# Polarisation-induced bending of a cation–anion–cation bridge

## Model and conventions

I want the equilibrium shape of a bridge in which two cations are bound to one polarisable anion. I derive it twice: first by minimising an energy, then by adding up forces and applying Newton's law, with no energy function as input.

I use Gaussian units, so the polarisability $\alpha$ is a volume. To pass to SI, I replace $q^2$ by $Q^2/(4\pi\varepsilon_0)$, where $Q$ is the charge in coulombs, and $\alpha$ by $\alpha_{\rm SI}/(4\pi\varepsilon_0)$. Both routes start from four premises.

- **P1.** The cations are classical, unpolarisable point charges $q>0$. The anion is a point charge $q_a$ that also carries a point dipole $\mathbf p$. The three ions are in vacuum, with no external field.
- **P2.** Each cation is held at a distance $d$ from the anion by a rigid bond, whose force acts along the bond.
- **P3.** The dipole responds linearly and isotropically to the field $\mathbf F$ that the cations produce at the anion: $\mathbf p=\alpha\mathbf F$, with $\alpha>0$.
- **P4.** Apart from the bond forces, the interactions are electrostatic. Equilibrium means mechanical equilibrium, without thermal motion.

Three points lie in a plane, and with both bond lengths fixed the bridge angle $\theta$ determines the shape. I put the anion at the origin and the bisector along $y$, and abbreviate $s=\sin(\theta/2)$, $c=\cos(\theta/2)$. The cations sit at $d\,\mathbf n_1$ and $d\,\mathbf n_2$, a distance $R$ apart:

$$\mathbf n_1=(s,\,c),\qquad \mathbf n_2=(-s,\,c),\qquad R=2ds. \tag{1}$$

The linear bridge has $\theta=\pi$ and $R=2d$. Angles between $\pi$ and $2\pi$ describe mirror images of the shapes with $0<\theta<\pi$, so I quote bent solutions in the latter interval. I define an energy scale and a dimensionless polarisability,

$$E_0=\frac{q^2}{2d},\qquad \lambda=\frac{8\alpha}{d^3}. \tag{2}$$

## Route 1: minimising the energy

### The energy with the dipole as a free variable

By P3, a field $p'/\alpha$ is needed to hold a dipole of size $p'$. Building the dipole reversibly from zero therefore stores the energy $\int_0^p (p'/\alpha)\,dp'=p^2/(2\alpha)$ in the anion. The dipole also has the energy $-\mathbf p\cdot\mathbf F$ in the field of the cations, and the cations repel each other with the energy $q^2/R$. The charge–charge attraction $2qq_a/d$ does not depend on $\theta$ or $\mathbf p$, so I absorb it in the zero of energy. What remains is

$$U(\theta,\mathbf p)=\frac{q^2}{2ds}-\mathbf p\cdot\mathbf F+\frac{p^2}{2\alpha}. \tag{3}$$

Each cation produces at the origin a field of size $q/d^2$ that points away from that cation. The $x$ components cancel and the $y$ components add:

$$\mathbf F=-\frac{2qc}{d^2}\,\hat{\mathbf y}. \tag{4}$$

This field vanishes in the linear bridge and grows as the bridge bends.

### Eliminating the dipole

I complete the square in $\mathbf p$:

$$U=\frac{q^2}{2ds}-\frac{\alpha F^2}{2}+\frac{|\mathbf p-\alpha\mathbf F|^2}{2\alpha}.$$

The last term is non-negative and vanishes at $\mathbf p=\alpha\mathbf F$, so the minimum over $\mathbf p$ reproduces P3. The polarisation energy $-\alpha F^2/2$ is half the interaction energy $-\alpha F^2$, because the other half is offset by the energy stored in the anion. With $F^2=4q^2c^2/d^4$ from (4), I obtain

$$E(\theta)=\frac{q^2}{2d\sin(\theta/2)}-\frac{2\alpha q^2\cos^2(\theta/2)}{d^4}. \tag{5}$$

Bending raises the first term and lowers the second.

### Stability of the linear bridge

I put $\theta=\pi-\delta$, so that $s=\cos(\delta/2)$ and $c=\sin(\delta/2)$. The series I need are

$$\frac1{\cos(\delta/2)}=1+\frac{\delta^2}{8}+\frac{5\delta^4}{384}+\dots,\qquad \sin^2\frac{\delta}{2}=\frac{\delta^2}{4}-\frac{\delta^4}{48}+\dots$$

The coefficient of $c^2$ in (5) is $-E_0\lambda/2$, so

$$\frac{E}{E_0}=1+\frac{1-\lambda}{8}\,\delta^2+\frac{5+4\lambda}{384}\,\delta^4+O(\delta^6). \tag{6}$$

The cost in repulsion and the gain in polarisation energy both start at order $\delta^2$, and their ratio decides the stability. The bending stiffness $K=d^2E/d\theta^2$ of the linear bridge is

$$K_{\rm lin}=\frac{E_0}{4}(1-\lambda)=\frac{q^2}{8d}\left(1-\frac{8\alpha}{d^3}\right). \tag{7}$$

It is negative for $\alpha>d^3/8$, and the linear bridge is then a maximum of $E(\theta)$. At $\lambda=1$ the quadratic term vanishes and the positive quartic term keeps the linear bridge a minimum.

The same threshold can be read from (3) before the dipole is eliminated. To second order in $\delta$ and $p_y$,

$$U=E_0+\frac{q^2}{16d}\,\delta^2+\frac{q}{d^2}\,p_y\delta+\frac{p_y^2}{2\alpha}.$$

Bending at zero dipole costs energy, and so does polarising at zero bend. The instability comes from the cross term: the determinant of the Hessian, $q^2/(8d\alpha)-q^2/d^4$, changes sign at $\alpha=d^3/8$.

### The global minimum

In terms of $s$, which covers $0<s\le1$, equation (5) reads

$$\frac{E}{E_0}=e(s)=\frac1s-\frac{\lambda}{2}\,(1-s^2), \tag{8}$$

with derivatives

$$e'(s)=\frac{\lambda s^3-1}{s^2},\qquad e''(s)=\frac{2}{s^3}+\lambda>0.$$

For $\lambda\le1$, the slope $e'$ is negative throughout $0<s<1$. The lowest energy then lies at the end point $s=1$, which is the linear bridge. For $\lambda>1$, the slope vanishes inside the interval at $s_0=\lambda^{-1/3}$. Since $e$ is strictly convex, this point is its unique minimum. The equilibrium angle and the cation–cation distance are

$$\sin^3\frac{\theta_0}{2}=\frac{d^3}{8\alpha},\qquad R_0=2ds_0=\frac{d^2}{\alpha^{1/3}}<2d\qquad\left(\alpha>\frac{d^3}{8}\right). \tag{9}$$

Polarisation thus brings the cations closer together at unchanged bond length. The charge $q$ has dropped out because both terms of (5) are proportional to $q^2$.

### Depth and curvature of the well

Inserting $s_0$ in (8) gives $e(s_0)=\tfrac32\lambda^{1/3}-\tfrac12\lambda$, while $e(1)=1$. The energy needed to straighten the bridge is therefore

$$\Delta E=E_0\left(1-\tfrac32\lambda^{1/3}+\tfrac12\lambda\right)=\frac{E_0}{2}\left(\lambda^{1/3}-1\right)^2\left(\lambda^{1/3}+2\right). \tag{10}$$

It is the difference between a gain in polarisation energy, $E_0(\lambda-\lambda^{1/3})/2$, and a rise in repulsion, $E_0(\lambda^{1/3}-1)$.

At the minimum $e'=0$, $e''=3\lambda$ and $ds/d\theta=c/2$, with $c^2=1-\lambda^{-2/3}$. The stiffness of the bent bridge follows as

$$K_{\rm bent}=E_0\,e''(s_0)\,\frac{c^2}{4}=\frac{3E_0}{4}\left(\lambda-\lambda^{1/3}\right). \tag{11}$$

To find how the bend sets in, I expand $\lambda=\cos^{-3}(\delta_0/2)=1+\tfrac38\delta_0^2+\dots$, where $\delta_0=\pi-\theta_0$. As $\lambda$ approaches 1 from above, $\delta_0^2$ approaches $\tfrac83(\lambda-1)$. The bend therefore grows continuously from zero, as the square root of the excess polarisability.

## Route 2: balancing the forces

### The force on one cation

I start again from P1–P4 and use none of the results (3)–(11). Coulomb's law and P3 give the induced dipole as

$$\mathbf p=-\frac{\alpha q}{d^2}\,(\mathbf n_1+\mathbf n_2). \tag{12}$$

It points away from the cations, so its negative end faces them. A point dipole at the origin has the potential $\mathbf p\cdot\mathbf r/r^3$. The negative gradient of this potential at $d\,\mathbf n_1$ is the field $[3(\mathbf p\cdot\mathbf n_1)\mathbf n_1-\mathbf p]/d^3$.

Cation 1 feels three electric forces, from the charge of the anion, from cation 2 and from the dipole:

$$\mathbf f_1=\frac{qq_a}{d^2}\,\mathbf n_1+\frac{q^2d}{R^3}\,(\mathbf n_1-\mathbf n_2)+\frac{q}{d^3}\left[3(\mathbf p\cdot\mathbf n_1)\,\mathbf n_1-\mathbf p\right].$$

Here the dipole enters at its full strength, since a force is a charge times the field actually present. From (12) and $\mathbf n_1\cdot\mathbf n_2=\cos\theta$ I have $\mathbf p\cdot\mathbf n_1=-\alpha q(1+\cos\theta)/d^2$. Collecting the terms along the two bond directions gives

$$\mathbf f_1=A\,\mathbf n_1+B\,\mathbf n_2, \tag{13}$$

$$A=\frac{qq_a}{d^2}+\frac{q^2d}{R^3}-\frac{\alpha q^2}{d^5}\,(2+3\cos\theta),\qquad B=q^2d\left(\frac{\alpha}{d^6}-\frac1{R^3}\right).$$

The force on cation 2 follows by exchanging the labels.

### The equilibrium shapes

By P2 the bond can cancel any force along $\mathbf n_1$ and none across it. Equilibrium therefore requires $B\,\mathbf n_2$ to have no component perpendicular to $\mathbf n_1$. For $R>0$ this leaves two possibilities: either $\mathbf n_2=-\mathbf n_1$, which is the linear bridge, or $B=0$. The second condition fixes the cation–cation distance at

$$R_*=\frac{d^2}{\alpha^{1/3}}. \tag{14}$$

A triangle with two sides $d$ and a third side $R_*$ exists, without being flat, if and only if $R_*<2d$. This inequality is $\alpha>d^3/8$. Putting $R_*=2d\sin(\theta_0/2)$ and cubing, I find

$$\sin^3\frac{\theta_0}{2}=\frac{d^3}{8\alpha}.$$

To decide between the two equilibria I need the force across the bond. The unit vector $\mathbf t_1=(c,\,-s)$ is perpendicular to $\mathbf n_1$ and points towards increasing $\theta$. Since $\mathbf n_2=\cos\theta\,\mathbf n_1-\sin\theta\,\mathbf t_1$, the radial component of (13) is $f_r=A+B\cos\theta$, and the tangential component is

$$f_t=-B\sin\theta=q^2d\,\sin\theta\left(\frac1{R^3}-\frac{\alpha}{d^6}\right). \tag{15}$$

The first term is the repulsion, which opens the angle. The second is the pull of the dipole, which closes it. For $0<\theta<\pi$, the net force opens the angle when $R<R_*$ and closes it when $R>R_*$.

### The anion is in balance too

The electric force on the anion is $q_a\mathbf F+(\mathbf p\cdot\nabla)\mathbf F$, with the gradient taken at fixed cation positions. Cation 1 contributes

$$-\frac{qq_a}{d^2}\,\mathbf n_1-\frac{q}{d^3}\left[3(\mathbf p\cdot\mathbf n_1)\,\mathbf n_1-\mathbf p\right],$$

which is the opposite of the force that the anion exerts on cation 1. The same holds for cation 2, and the two cation–cation forces cancel in the sum. The electric force on the anion is thus $-(\mathbf f_1+\mathbf f_2)$. The torque $\mathbf p\times\mathbf F$ on the dipole vanishes by P3.

I consider mirror-symmetric motion, in which both bonds carry the same tension $T$, and write $g=f_r-T$. With cation mass $m$, anion mass $M$ and $\mathbf t_2=(-c,\,-s)$, Newton's law for cation 1 and for the anion reads

$$m\,\mathbf a_1=g\,\mathbf n_1+f_t\,\mathbf t_1,$$

$$M\,\mathbf a_0=-g\,(\mathbf n_1+\mathbf n_2)-f_t\,(\mathbf t_1+\mathbf t_2)=2(sf_t-cg)\,\hat{\mathbf y}.$$

Where $f_t=0$, the tension $T=f_r$ makes all three accelerations vanish. Both shapes found above are therefore equilibria of the whole bridge.

### Which equilibrium is stable

I release the bridge from rest at an angle $\theta$. The vector from the anion to cation 1 is $d\,\mathbf n_1$, so at that instant $\mathbf a_1-\mathbf a_0=(d/2)\,\ddot\theta\,\mathbf t_1$. Using $\hat{\mathbf y}\cdot\mathbf n_1=c$ and $\hat{\mathbf y}\cdot\mathbf t_1=-s$, I project this relation on $\mathbf n_1$ and on $\mathbf t_1$:

$$\frac gm-\frac{2c}{M}(sf_t-cg)=0,\qquad \frac{f_t}{m}+\frac{2s}{M}(sf_t-cg)=\frac d2\,\ddot\theta.$$

The first equation gives $g=2msc\,f_t/(M+2mc^2)$. The second then becomes

$$I(\theta)\,\ddot\theta=d\,f_t,\qquad I(\theta)=\frac{md^2}{2}\,\frac{M+2mc^2}{M+2m}. \tag{16}$$

Since $I>0$, the angle accelerates in the direction of $f_t$, whatever the masses. There are two cases.

- If $\alpha\le d^3/8$, then $R_*\ge2d$. Every bent shape has $R<R_*$ and is pushed towards the linear one.
- If $\alpha>d^3/8$, a slightly bent bridge has $R>R_*$ and bends further. A bridge with $R<R_*$ opens. The force drives the angle towards $\theta_0$ from both sides.

For small motions about an equilibrium, the terms in $\dot\theta^2$ that are absent at release are of second order, so (16) can be linearised. The displacement obeys a harmonic equation with $\omega^2=K/I$, where $K=-d\,(\partial f_t/\partial\theta)$. Differentiating (15), with $\partial R/\partial\theta=d^2\sin\theta/R$, gives

$$K_{\rm lin}=q^2d^2\left(\frac1{8d^3}-\frac{\alpha}{d^6}\right),\qquad K_{\rm bent}=\frac{3q^2d^4\sin^2\theta_0}{R_*^5}. \tag{17}$$

Above the threshold the bent bridge oscillates with $\omega=\sqrt{K_{\rm bent}/I(\theta_0)}$. A small bend of the linear bridge has a component that grows as $e^{t/\tau}$, with $\tau=\sqrt{I(\pi)/|K_{\rm lin}|}$.

### Recovering the energy

When the angle changes by a small amount $\Delta\theta$, each cation moves by $(d/2)\Delta\theta$ along its tangent relative to the anion. The electric forces do the work $d\,f_t\,\Delta\theta$. With $\sin\theta\,\Delta\theta=R\,\Delta R/d^2$, the work I must supply to bend the bridge slowly from the linear shape is

$$W=-q^2\int_{2d}^{R}\left(\frac1{r^2}-\frac{\alpha r}{d^6}\right)dr=\frac{q^2}{R}-\frac{q^2}{2d}+\frac{\alpha q^2\,(R^2-4d^2)}{2d^6}.$$

The linear bridge has no dipole, so its energy is the repulsion $q^2/(2d)$. Adding this to $W$ and using $R^2-4d^2=-4d^2\cos^2(\theta/2)$ gives (5). The factor $\tfrac12$ in the polarisation energy has here come from the integration. The distance (14) equals $R_0$ in (9), and the stiffnesses (17) reduce to (7) and (11).

## A model Si–O–Si bridge

I evaluate the formulas for an isolated Si–O–Si bridge of a model gate oxide. I assume a bond length of 1.6 Å, a cation charge of 2 elementary charges and an anion polarisability of 0.6 Å³. The masses are given as $m$ = 28 amu and $M$ = 16 amu. All the numbers below belong to this model.

The energy scale is $E_0$ = 18.0 eV and the threshold is $d^3/8$ = 0.512 Å³. Hence $\lambda$ = 1.17, and the bridge is bent, with $\theta_0$ = 143.1°. The cation–cation distance falls from 3.20 Å to 3.04 Å, a shortening of 5.1%.

Bending gains 1.058 eV of polarisation energy and costs 0.977 eV of repulsion, which leaves $\Delta E$ = 0.081 eV. The bending vibration has a wavenumber of 200 cm⁻¹, and the growth time at the linear shape is $\tau$ = 32.7 fs.

The table repeats the calculation for three further assumed polarisabilities at the same $d$ and $q$. The first row lies below the threshold, so its equilibrium is linear.

| $\alpha$ (Å³) | $\lambda$ | Angle (degrees) | Cation–cation distance (Å) | $\Delta E$ (eV) |
|---|---|---|---|---|
| 0.4 | 0.781 | 180.0 | 3.20 | 0 |
| 0.6 | 1.17 | 143.1 | 3.04 | 0.081 |
| 0.8 | 1.56 | 119.0 | 2.76 | 0.732 |
| 1.2 | 2.34 | 97.7 | 2.41 | 3.229 |

By (9) and (10), a different cation charge would leave the angles and distances unchanged and rescale $\Delta E$ in proportion to $q^2$.

The equilibrium angle is plotted against the polarisability $\alpha$ at $d$ = 1.6 Å, with the four rows of the table marked as points. The bridge stays linear up to the threshold $d^3/8$ = 0.512 Å³ and follows (9) beyond it. The angle leaves 180° continuously but with a vertical tangent, because the bend grows as the square root of the excess polarisability, and it falls more slowly as $\alpha$ increases further.

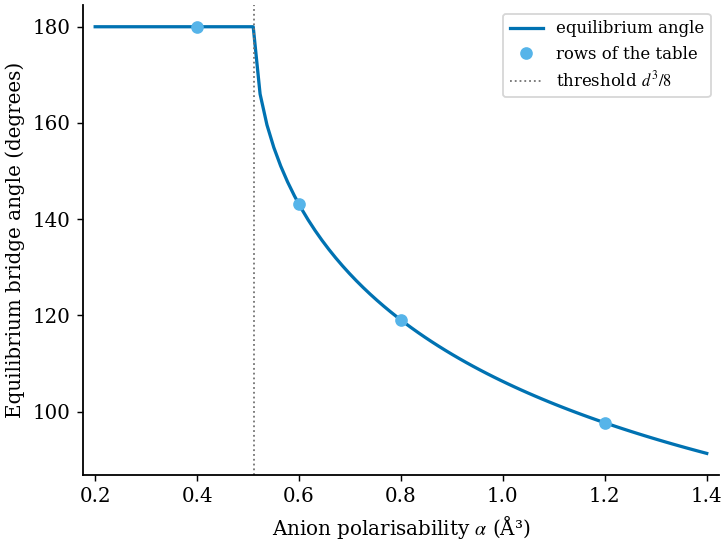

## What each route assumes

### Route 1

This route assumes that polarising the anion is reversible, so that a stored energy exists, and that the stable shape is the minimum of the total energy. It needs the field of the cations at the anion, but neither the field of the dipole nor the masses or bond tensions. Convexity in $s$ then makes the minimum global among all shapes allowed by P2.

Linearity enters through the form $p^2/(2\alpha)$. For a general isotropic, convex stored energy $u(p)$, the dipole satisfies $u'(p)=F$, and the polarisation energy $u-pF$ has the derivative $-p$ with respect to $F$. The term $-\alpha F^2/2$ must then be replaced by $-\int_0^F p(F')\,dF'$, so the form (5) rests on P3.

### Route 2

This route assumes the field of a point dipole, the force on a dipole in a non-uniform field, and bond forces that act along the bonds. It needs no expression for the energy stored in the anion. Its stability argument adds Newton's law, positive masses and a dipole that follows the field without delay. I applied that argument to mirror-symmetric motion without overall rotation, and $\omega$ and $\tau$ refer to small amplitudes.

The force balance uses P3 at one configuration at a time. Equations (13)–(15) therefore remain valid for a nonlinear dipole parallel to the field, provided $\alpha$ is read as the ratio $p(F)/F$ at that configuration. Equation (14) then becomes an implicit equation for the distance. A constant $\alpha$ is needed where I differentiate or integrate the force, in $K_{\rm bent}$ and in $W$.

### Premises that both routes share

Both routes rest on P1–P4, so their agreement checks the algebra within the model and does not test those premises. Three changes to the premises show what the result depends on.

**Unequal arms.** For positive charges $q_1,q_2$ at distances $d_1,d_2$, the squared field at the anion is

$$F^2=\frac{q_1^2}{d_1^4}+\frac{q_2^2}{d_2^4}+\frac{2q_1q_2\cos\theta}{d_1^2d_2^2}.$$

The law of cosines, $R^2=d_1^2+d_2^2-2d_1d_2\cos\theta$, turns the energy into

$$E=q_1q_2\left(\frac1R+\frac{\alpha R^2}{2d_1^3d_2^3}\right)+\text{const}.$$

The minimum lies at $R_0=d_1d_2/\alpha^{1/3}$, provided this value is between $|d_1-d_2|$ and $d_1+d_2$. Equal charges are thus not needed for (9), and unequal bond lengths replace $d^2$ in $R_0$ by $d_1d_2$.

**Flexible bonds.** If central bond potentials replace the rigid bonds, they add terms that do not depend on $\theta$. A symmetric bent equilibrium still satisfies (9), with $d$ its own relaxed bond length. The energy depends on the angle through $\cos\theta$, so the mixed derivatives with respect to angle and bond length vanish at $\theta=\pi$. Bending and stretching decouple there. Provided the linear bridge relaxes to two bonds of equal length $d$, its bending stiffness is still (7), which is negative for $\alpha>d^3/8$. The barrier (10) compares two shapes at the same $d$ and does require P2.

**An additional cation–cation potential.** If I add a potential $w(R)$ to (5), the slope of the energy with respect to $R$ at the linear shape becomes

$$-\frac{q^2}{4d^2}+\frac{2\alpha q^2}{d^5}+w'(2d).$$

Bending reduces $R$, so the linear bridge is unstable when this slope is positive, that is, when

$$\alpha>\frac{d^3}{8}-\frac{d^5\,w'(2d)}{2q^2}.$$

A repulsive potential, with $w'(2d)<0$, raises the threshold and makes it depend on the charge. The charge-independent threshold $d^3/8$ is the case $w'(2d)=0$, which P4 ensures.